\paragraph{On the cutoff rule.}
A film of index $n_1$ fills $0<x<h$, between a substrate of index $n_s$ ($x<0$) and a cover of index $n_c$ ($x>h$), with $n_1>n_s\ge n_c$. All media are lossless and nonmagnetic, and the outer two are semi-infinite. Fields vary as $e^{i(\beta z-\omega t)}$, and $k_0=\omega/c=2\pi/\lambda$ with vacuum wavelength $\lambda$. Mode $m=0,1,2,\dots$ is guided if and only if $h>h_m$, where
\begin{equation}
h_m=\frac{m\pi+\arctan\!\left(r\,s/q\right)}{k_0q},\qquad
q=\sqrt{n_1^2-n_s^2},\quad s=\sqrt{n_s^2-n_c^2},
\label{rule}
\end{equation}
with $r=1$ for TE and $r=n_1^2/n_c^2$ for TM. The assumption examined here is that the film is optically isotropic.

\paragraph{On ``the film has index $n_1$''.}
A TE mode has the single electric component $E_y$, which lies in the film plane. A TM mode has $E_z$ in the plane and $E_x$ along the normal, so one index serves two field directions. Let the film be uniaxial with its optic axis along $x$: the in-plane index stays $n_1$, and the normal index becomes $n_\perp=n_1+\delta$, with $n_\perp>n_s$. The TE equations do not contain $n_\perp$, so the TE cutoffs do not move.

\paragraph{On the TM wave equation.}
In the film, $\nabla\times\mathbf H=-i\omega\mathbf D$ gives
\begin{equation}
E_x=\frac{\beta H_y}{\omega\varepsilon_0n_\perp^2},\qquad
E_z=\frac{i}{\omega\varepsilon_0n_1^2}\frac{dH_y}{dx}.
\end{equation}
Inserting both into $\partial_zE_x-\partial_xE_z=i\omega\mu_0H_y$ yields
\begin{equation}
\frac{d^2H_y}{dx^2}+\kappa^2H_y=0,\qquad
\kappa^2=n_1^2\left(k_0^2-\frac{\beta^2}{n_\perp^2}\right).
\label{wave}
\end{equation}
The normal index enters $\kappa$. The in-plane index enters the boundary condition, which is continuity of $H_y$ and of $E_z$.

\paragraph{On ``if and only if''.}
Outside the film $H_y$ decays at the rates $\gamma_{s,c}=\sqrt{\beta^2-k_0^2n_{s,c}^2}$. Matching at both faces gives
\begin{equation}
\kappa h=m\pi+\arctan\frac{n_1^2\gamma_s}{n_s^2\kappa}+\arctan\frac{n_1^2\gamma_c}{n_c^2\kappa}.
\label{phase}
\end{equation}
As $\beta$ rises from $k_0n_s$ to $k_0n_\perp$, the left side falls to zero and the right side rises to $(m+1)\pi$. They cross once if the left side is the larger at $\beta=k_0n_s$, and otherwise not at all. For $\beta\ge k_0n_\perp$ the product $H_yE_z/i$ (with the common phase factor removed and $H_y$ real) is nondecreasing in $x$ and vanishes at both infinities, which forces $H_y=0$. The threshold therefore lies at $\beta=k_0n_s$, where $\gamma_s=0$.

\paragraph{On the cutoff without isotropy.}
Setting $\beta=k_0n_s$ in \eqref{phase} gives
\begin{equation}
h_m^{\rm TM}=\frac{1}{k_0p}\left[m\pi+\arctan\frac{n_1^2s}{n_c^2p}\right],\qquad
p=n_1\sqrt{1-\frac{n_s^2}{n_\perp^2}}.
\label{uni}
\end{equation}
For $\delta=0$, $p=q$ and \eqref{rule} returns.

\paragraph{On the first correction.}
Write $\varphi=\arctan[n_1^2s/(n_c^2q)]$. At $\delta=0$ the two derivatives needed are
\begin{equation}
\frac{dp}{dn_\perp}=\frac{n_s^2}{n_1q},\qquad
\frac{dh_m^{\rm TM}}{dp}=-\frac{1}{k_0q^2}\left[m\pi+\varphi+\tfrac12\sin2\varphi\right].
\end{equation}
The term $\tfrac12\sin2\varphi$ comes from the $p$ inside the arctangent. To first order in $\delta$,
\begin{equation}
\Delta h_m^{\rm TM}=-\frac{n_s^2\,\delta}{n_1k_0q^3}\left[m\pi+\varphi+\tfrac12\sin2\varphi\right].
\label{corr}
\end{equation}
A normal index below the in-plane index ($\delta<0$) raises every nonzero TM cutoff.

\paragraph{On the size at $\lambda=780$ nm.}
Take a model nitride film on oxide under air, with assumed indices $n_1=2.00$, $n_s=1.45$, $n_c=1.00$ and an assumed $\delta=-0.02$. The numbers below belong to this model.

\begin{center}
\begin{tabular}{lcc}
 & TM$_0$ & TM$_1$\\ \hline
isotropic cutoff \eqref{rule} (nm) & 113.0 & 396.1\\
first correction \eqref{corr} (nm) & 1.55 & 4.68\\
uniaxial cutoff \eqref{uni} (nm) & 114.6 & 401.0
\end{tabular}
\end{center}

For TM$_0$ the correction is 1.4 percent of the cutoff thickness. The full shift from \eqref{uni} is 1.60 nm.

\paragraph{On what the shift decides.}
Let the film be 114 nm thick. The TE$_0$ and TE$_1$ cutoffs are 58.7 nm and 342 nm, so TE$_0$ is guided and TE$_1$ is not. The isotropic rule adds TM$_0$ to the guided modes. The uniaxial cutoff lies above the film thickness and removes it, so this model film guides TE$_0$ alone.

$\delta$ is varied along the horizontal axis, and the TM$_0$ cutoff from \eqref{uni} is plotted with its first-order form from \eqref{corr}, at fixed $\lambda=780$ nm, $n_1=2.00$, $n_s=1.45$ and $n_c=1.00$. The full cutoff falls as $\delta$ rises and touches the first-order line at $\delta=0$. It crosses the film thickness between the model value $\delta=-0.02$ and the isotropic case, and TM$_0$ is guided only to the right of that crossing.

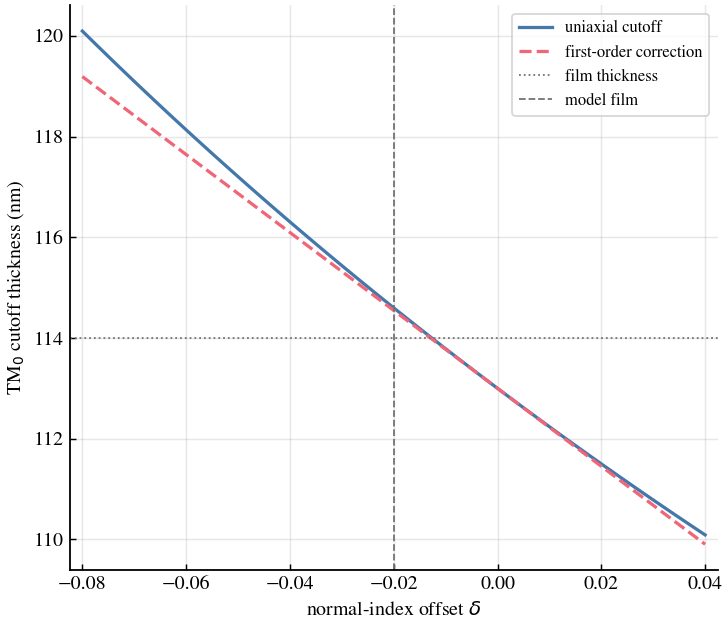

